Figure of merit of a ballistic thermionic barrier: caesiated tungsten across a vacuum gap

PROBLEM

Two identical, plane, caesiated tungsten electrodes face each other across a nanometre-wide vacuum gap and work as a heat pump at mean temperature T = 800 K. The work function of bare polycrystalline tungsten is 4.55 eV (compiled value, Richard Tran 2019). Caesium dipole layers and image forces in the gap are assumed to lower the barrier together by 3.35 eV. Near-field radiation is assumed to raise the radiative conductance to 100 times the blackbody value 4σT³, where σ is the Stefan–Boltzmann constant.

Find
(a) the figure of merit ZT;
(b) the largest fraction of the Carnot coefficient of performance that the pump reaches at small temperature difference;
(c) the barrier height that maximises ZT at the same T and radiative conductance, and the results of (a) and (b) there.

Premises. Electrons cross without scattering. Transmission is 1 for normal motion above the barrier top and 0 below it. Each electrode absorbs all arriving electrons. Space charge and the resistance of the leads are left out of the model. Bias and temperature difference are small, so that fluxes are linear in them.

SOLUTION

Result

Let φ be the height of the barrier top above the equilibrium Fermi level, b = φ/(k_B T), K the parasitic thermal conductance per area, q > 0 the elementary charge, and A = 4πq m k_B²/h³ the Richardson constant with the free-electron mass m. For e^(−b) ≪ 1,

ZT = (b + 2)² / [2 + κ e^b],  κ = qK/(A k_B T²).

The answers for the model are:
(a) ZT = 0.0592;
(b) 1.44 % of the Carnot value;
(c) φ = 0.549 eV, with ZT = 39.7 and 72.9 % of the Carnot value.

Proof 1: electron fluxes

Take fluxes as positive from electrode 1 to electrode 2, and write Δμ = μ₁ − μ₂ and ΔT = T₁ − T₂. An electron at the barrier top has energy E = φ + ε_n + ε_p above the equilibrium Fermi level, where ε_n and ε_p are the kinetic energies of normal and parallel motion. With two spin states per h³ of phase space, the one-way particle flux is

N₀ = (2/h³) ∫ v_n e^(−E/k_B T) d³p = (4πm/h³) ∫∫ e^(−E/k_B T) dε_n dε_p = A T² e^(−b)/q,

because v_n dp_n = dε_n and d²p_p = 2πm dε_p.

Set u = (ε_n + ε_p)/(k_B T). The sum of the two energies gives the flux the normalised weight u e^(−u) for u > 0. Put x = E/(k_B T) = b + u. To first order, the occupations f of the two electrodes differ by

f₁ − f₂ = f(1 − f) [Δμ/(k_B T) + x ΔT/T].

Here f(1 − f) = e^(−x)/(1 + e^(−x))², which is replaced by e^(−x). The relative error of this weight is below twice e^(−b). A shift of the barrier top under bias changes the net flux in second order, since the net flux vanishes at equilibrium.

The averages over u e^(−u) are ⟨x⟩ = b + 2 and ⟨x²⟩ = (b + 2)² + 2. The net particle flux N and the electronic heat flux Q_e, with energy counted from the Fermi level, are therefore

N = N₀ [Δμ/(k_B T) + (b + 2) ΔT/T],
Q_e = N₀ k_B T {(b + 2) Δμ/(k_B T) + [(b + 2)² + 2] ΔT/T}.

Proof 2: figure of merit

Define the voltage V = Δμ/q and the current density J = qN, both positive for electron flow from 1 to 2. Then:

• Conductance per area at ΔT = 0: G = J/V = qAT e^(−b)/k_B.
• Magnitude of the Seebeck coefficient, from N = 0: S = |V/ΔT| = (k_B/q)(b + 2).
• Electronic thermal conductance per area, from Q_e at N = 0: K_e = 2k_B N₀ = 2k_B A T² e^(−b)/q.

Radiation conducts in parallel, so ZT = G S² T/(K_e + K). Dividing numerator and denominator by A k_B T² e^(−b)/q gives the stated formula.

Proof 3: fraction of the Carnot value

Let electrode 1 be colder by θ, so ΔT = −θ. Write s = b + 2, c = 2 + κe^b, v = Δμ/(k_B T) and t = θ/T. The heat flux drawn from the cold side, radiation included, is N₀ k_B T [sv − (s² + c)t]. The electrical power per area is NΔμ = N₀ k_B T v(v − st). The Carnot coefficient tends to T/θ for small θ. With v = st(1 + y) and Z₁ = s²/c = ZT, the fraction is

ψ = t[sv − (s² + c)t] / [v(v − st)] = (y − 1/Z₁) / [y(1 + y)].

Cooling requires y > 1/Z₁. On this range ψ starts from zero, is positive and returns to zero as y → ∞. Setting dψ/dy = 0 gives y² − 2y/Z₁ − 1/Z₁ = 0, whose one positive root is y = [1 + √(1 + Z₁)]/Z₁. Hence

ψ_max = [√(1 + ZT) − 1] / [√(1 + ZT) + 1].

Proof 4: best barrier

At fixed κ, the derivative of ZT with respect to b has the sign of

2(2 + κe^b) − (b + 2)κe^b = 4 − bκe^b.

This expression falls steadily from 4 as b rises from zero, so the formula has one maximum for b > 0, at

b e^b = 4/κ.

Inserting κe^b = 4/b gives ZT_max = b(b + 2)/2.

Evaluation

(a) The barrier is φ = 4.55 eV − 3.35 eV = 1.20 eV. With k_B T = 0.06894 eV, b = 17.41. The other quantities are:

A = 1.20 × 10⁶ A/(m² K²)
K = 100 × 4σT³ = 1.16 × 10⁴ W/(m² K)
G = 3.08 × 10⁵ A/(V m²)
S = 1.67 mV/K
K_e = 3.65 W/(m² K)
G S² T = 688 W/(m² K)

The quotient of the last value and K_e + K is dimensionless:

ZT = 688 / (3.65 + 1.16 × 10⁴) = 0.0592.

Radiation carries 3180 times the electronic heat conductance, so it limits ZT at this barrier.

(b) ψ_max = [√(1 + 0.0592) − 1]/[√(1 + 0.0592) + 1] = 0.0144, or 1.44 %.

(c) First, κ = qK/(A k_B T²) = 1.75 × 10⁻⁴. The equation b e^b = 4/κ = 2.28 × 10⁴ has the root b = 7.961. Hence

φ = b k_B T = 7.961 × 0.06894 eV = 0.549 eV,
ZT = b(b + 2)/2 = 39.7,
ψ_max = 0.729, or 72.9 %.

The barrier must therefore fall by a further 0.651 eV. At the optimum the bound on the relative error of the weight is 7.0 × 10⁻⁴; at the barrier of part (a) it is smaller still.

The plot below shows ZT against the barrier height φ at T = 800 K, once with the radiative conductance held at 100 times the blackbody value and once with K = 0. Without radiation ZT keeps rising with φ, whereas with radiation it peaks at the barrier of part (c) and has dropped far below 1 at that of part (a).

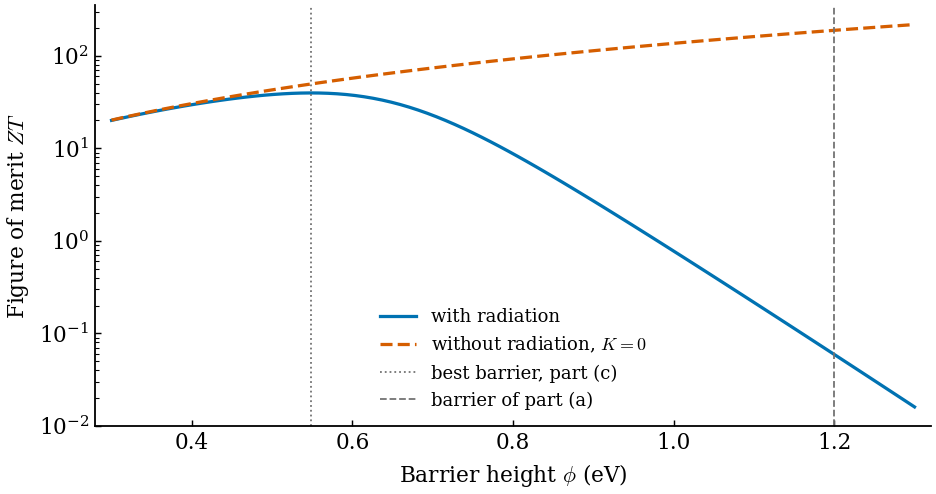

